## Appendix: The Gaussian shape behind the linear $r_{12}$ integral

Atomic units are used. For unnormalised s-type Gaussians with exponents $a,b$ (electron 1) and $c,d$ (electron 2), let $p=a+b$, $q=c+d$, $\rho=pq/(p+q)$ and $T=\rho R^2$, where $R$ is the distance between the product centres $P$ and $Q$. Then

$$(ab|r_{12}|cd)=K_{ab}K_{cd}\left(\frac{\pi^2}{pq}\right)^{3/2}\langle r_{12}\rangle_G,\qquad \langle r_{12}\rangle_G=\frac{e^{-T}+(1+2T)F_0(T)}{\sqrt{\pi\rho}},$$

with $F_0(T)=\int_0^1 e^{-Tx^2}dx$ and $K_{ab}=e^{-ab|\mathbf A-\mathbf B|^2/p}$, and likewise for $K_{cd}$. The assumption examined here is that both charge distributions are Gaussian.

### Where the assumption enters

Write $\mathbf r_1-\mathbf r_2=\mathbf R+\mathbf u$. The density $w(u)$ of the displacement $\mathbf u$ is the convolution of the two normalised charge distributions. For Gaussians it is again a Gaussian, $w_G=(\rho/\pi)^{3/2}e^{-\rho u^2}$, and this step brings in $\rho$ and $F_0$.

### The correction

Now let the distributions be any spherical ones with a finite second moment. The average of $|\mathbf R+\mathbf u|$ over the directions of $\mathbf u$ is

$$\frac{(R+u)^3-|R-u|^3}{6Ru}=\begin{cases}R+u^2/(3R), & u\le R\\ u+R^2/(3u), & u>R.\end{cases}$$

The second line equals the first plus $-(u-R)^3/(3uR)$. Hence

$$\langle r_{12}\rangle=R+\frac{\langle u^2\rangle}{3R}-\frac{4\pi}{3R}\int_R^\infty u\,(u-R)^3\,w(u)\,du .$$

For $w_G$, $\langle u^2\rangle=3/(2\rho)$, which gives the large-$T$ form $R+1/(2\rho R)$. Apart from the tail integrals, dropping the Gaussian shape therefore adds

$$\delta=\frac{1}{3R}\left(\langle u^2\rangle-\frac{3}{2\rho}\right).$$

### Stretched H$_2$

Place electron 1 in a hydrogen 1s orbital on one nucleus and electron 2 in one on the other, at $R=$ 5 bohr. Localisation means that the pair density is the product of the two atomic densities, without exchange terms.

Each density $e^{-2r}/\pi$ has second moment 3. The cross term vanishes by symmetry, so $\langle u^2\rangle=6$. The convolution, done in the sum $s$ and difference $t$ of the distances to the two centres, is

$$w(u)=\frac{1}{4\pi u}\int_u^\infty\! ds\int_{-u}^{u}\! dt\,(s^2-t^2)e^{-2s}=\frac{e^{-2u}(3+6u+4u^2)}{24\pi}.$$

The tail integral then gives

$$\langle r_{12}\rangle_{1s}=R+\frac2R-e^{-2R}\left(\frac{R^2}{12}+\frac{5R}{8}+\frac{29}{16}+\frac2R\right).$$

For comparison, replace each orbital by one Gaussian of exponent $\alpha$, so that $p=q=2\alpha$ and $\rho=\alpha$. Minimising the energy of the hydrogen atom, $3\alpha/2-2\sqrt{2\alpha/\pi}$, gives $\alpha=8/(9\pi)=$ 0.283. Thus

$$\delta=\frac1R\left(2-\frac{9\pi}{16}\right).$$

| Quantity | Value (bohr) |
|---|---|
| $\langle r_{12}\rangle_G$ | 5.3534 |
| $\langle r_{12}\rangle_{1s}$ | 5.3997 |
| First correction $\delta$ | 0.0466 |
| Full difference | 0.0462 |

The first correction reproduces the full difference to within one percent. It is 0.87 percent of the Gaussian mean distance, but 13 percent of the spread term $1/(2\rho R)$. The choice $\rho=1/4$ would match the second moments and make $\delta$ vanish, leaving the difference of the tail integrals.

The plot below shows the full difference $\langle r_{12}\rangle_{1s}-\langle r_{12}\rangle_G$ and the first correction $\delta$ against $R$, with the Gaussian exponent held at $\alpha=$ 0.283. The two curves merge at large $R$. Towards small $R$ they separate, because $\delta$ keeps growing as $1/R$ while the tail integrals make the full difference level off.

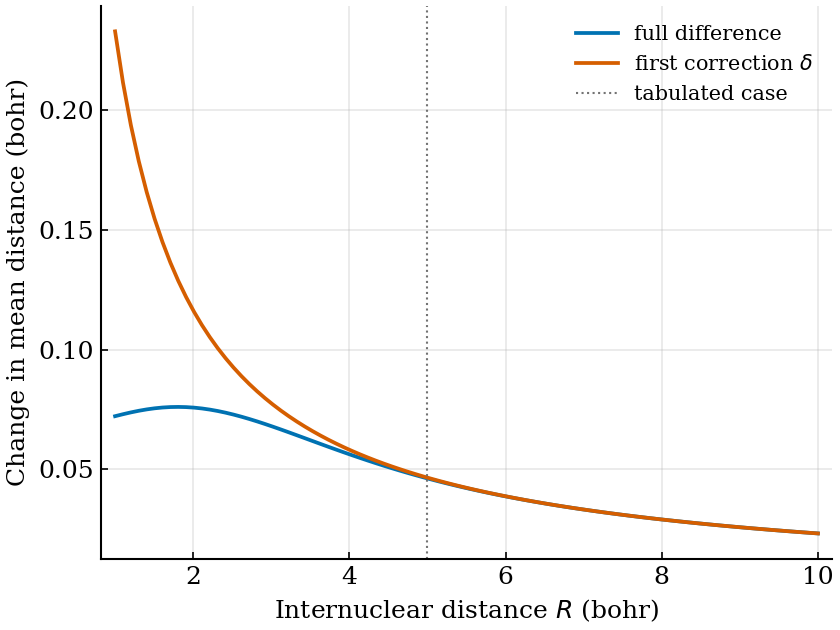

